**Secret-key yield of a silicon polarisation transmitter with laser pulses and no decoys**

**Problem**

A silicon photonic chip attenuates laser pulses, randomises the optical phase of each one, and encodes a bit in one of four polarisation states, which form two bases (the BB84 protocol). All pulses have the same mean photon number μ, counted at the fibre input, so there are no decoy pulses.

Given data:
- fibre length L = 20 km, fibre loss a = 0.2 dB/km
- wavelength λ = 1550 nm, pulse rate f = 10⁹ s⁻¹
- average laser power at the chip input P = 0.01 mW

Assumed parameters of the model receiver:
- insertion loss b = 3 dB
- detector efficiency q = 0.2

Premises: the polarisation states are prepared perfectly, and polarisation is the one property of a pulse that depends on the bit and the basis. The click probability of the receiver does not depend on its basis. There are no errors, no dark counts and no dead time, and the key is long enough for statistical fluctuations to be dropped. The eavesdropper is granted every loss between the fibre input and the click, including the loss in the receiver.

Find, to leading order in the total efficiency η:
(a) η;
(b) the best μ and the guaranteed number of secure detections per pulse;
(c) the secret-bit rate after sifting;
(d) the attenuation that the chip must provide;
(e) the effect of a second stretch of fibre of the same length.

**Result**

A secure detection is a click from a pulse that left the chip with exactly one photon. For η ≪ 1 and μ of order η, the number guaranteed per pulse is

S ≈ ημ − μ²/2.

It is largest at μ = η, where S = η²/2 before sifting. The answers are:

(a) η = 0.0399
(b) μ = 0.0399, S = 7.96 × 10⁻⁴ per pulse
(c) 3.98 × 10⁵ bit/s
(d) 62.9 dB
(e) the rate falls by a factor of 6.31, provided that μ is lowered to the new η

**Derivation**

*1. Photon numbers.* A coherent pulse of phase φ has the number amplitudes e^(−μ/2) μ^(n/2) e^(inφ)/√(n!). Averaging its density matrix over φ from 0 to 2π removes every element between different photon numbers. What remains is a mixture of number states with Poisson weights

pₙ = e^(−μ) μⁿ/n!.

The eavesdropper can therefore count the photons of a pulse without disturbing it.

*2. Clicks.* Each photon is detected with probability η, so n photons give a click with probability 1 − (1 − η)ⁿ. Summing over the Poisson weights gives the click probability

Q = 1 − e^(−ημ).

*3. Multiphoton pulses.* The probability of two or more photons is

p_m = 1 − (1 + μ)e^(−μ).

From such a pulse the eavesdropper keeps one photon, stores it until the bases are announced, and then reads the bit. She forwards the rest and can make it click with certainty, because all losses are hers.

*4. Guaranteed secure detections.* A click from an empty pulse would carry a random bit and cause errors, which the premises exclude. At most p_m of the clicks per pulse come from multiphoton pulses. Single-photon pulses therefore supply at least

S = Q − p_m = (1 + μ)e^(−μ) − e^(−ημ),

whenever this is positive. The eavesdropper can reach this bound: she makes every multiphoton pulse click and passes just enough single photons to reproduce Q. There are enough of them, since η ≤ 1 gives Q ≤ 1 − e^(−μ) = p₁ + p_m.

*5. From detections to key.* Let A be the single-photon fraction of the sifted bits and E their error rate. Under the stated premises the Gottesman–Lo–Lütkenhaus–Preskill theorem guarantees the secret fraction

A[1 − H₂(E/A)] − H₂(E),

where H₂ is the binary entropy. With E = 0 both entropies vanish and the fraction is A. Each secure detection that survives sifting thus yields one secret bit.

*6. Optimum.* The derivative of S is

dS/dμ = e^(−ημ) [η − μe^(−(1−η)μ)].

For 0 < η < 1 the function μe^(−(1−η)μ) rises from zero to 1/[e(1 − η)] at μ = 1/(1 − η), then falls back to zero. Its peak exceeds η because η(1 − η) ≤ 1/4 < 1/e. The derivative therefore has two zeros. S rises from 0 to a maximum at the first, falls to the second, and then rises towards its limit 0, so the first zero is the global maximum. There

μ = η e^((1−η)μ), or μ = −W₀(−η(1 − η))/(1 − η),

with W₀ the principal branch of the Lambert function. On the rising branch (1 − η)μ < 1, hence μ < eη. As η → 0, μ also tends to zero, and the first form gives μ/η → 1.

*7. Leading order.* For small arguments

Q = ημ − (ημ)²/2 + …,
p_m = μ²/2 − μ³/3 + ….

With μ = sη and s fixed, the first terms are of order η², and the next ones of order η⁴ and η³. Hence S/η² → s − s²/2, which has its maximum 1/2 at s = 1. This proves S = η²/2 at μ = η to leading order.

**Numerical solution**

(a) The fibre loss is aL = 0.2 dB/km × 20 km = 4 dB. With the receiver,

η = q · 10^(−(aL + b)/(10 dB)) = 0.0399.

(b) The best mean photon number is μ = η = 0.0399. The yield before sifting is η²/2 = 7.96 × 10⁻⁴ secure detections per pulse.

The unexpanded expressions at this μ give Q = 0.00159 and p_m = 7.75 × 10⁻⁴, so S = 8.16 × 10⁻⁴. The maximum of the unexpanded S lies at μ = 0.0415 and equals 8.17 × 10⁻⁴, which is 2.6 % above η²/2.

(c) Transmitter and receiver choose their two bases independently and with equal probability, so half of the detections survive sifting:

R = f η²/4 = 3.98 × 10⁵ bit/s.

(d) A photon has the energy hc/λ = 0.800 eV. The number of photons per pulse at the chip input is

N = Pλ/(hcf) = 7.80 × 10⁴.

Linear loss keeps a coherent pulse coherent and scales its mean photon number. Between the chip input and the fibre input the total attenuation must therefore be

10 log₁₀(N/μ) dB = 62.9 dB.

This includes coupling and modulator losses. They come before the point where μ is defined, so they do not enter η.

(e) A second stretch of 20 km adds 4 dB and lowers the efficiency to η′ = 0.0159. With μ reset to η′, the rate changes by

(η′/η)² = 10^(−2aL/(10 dB)) = 0.158,

to R′ = 6.31 × 10⁴ bit/s. The rate falls by twice as many decibels as the efficiency, which is the quadratic scaling.

If μ stays at 0.0399, the unexpanded expression gives S = −1.42 × 10⁻⁴. This is negative: multiphoton pulses alone can then account for every click, and no secret key is guaranteed. To reach the new leading-order optimum μ = η′, the chip attenuation must rise by 4 dB.

Why must μ be lowered when the fibre gets longer? The plot shows S against μ for 20 km and 40 km of fibre, with the fibre loss per kilometre, b and q held fixed, and for the shorter fibre also the leading-order form. At the marked μ = 0.0399 the shorter fibre is close to its maximum, while the curve of the longer one has its peak at a smaller μ and is already below zero.

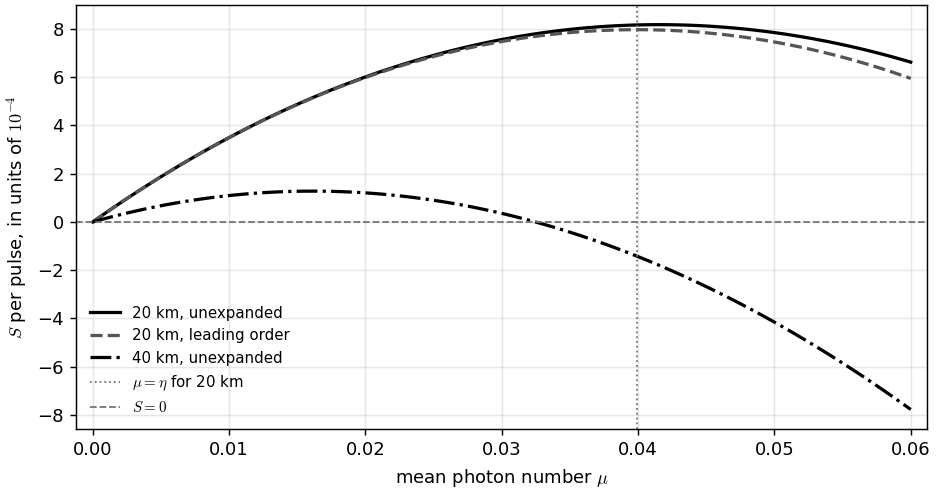

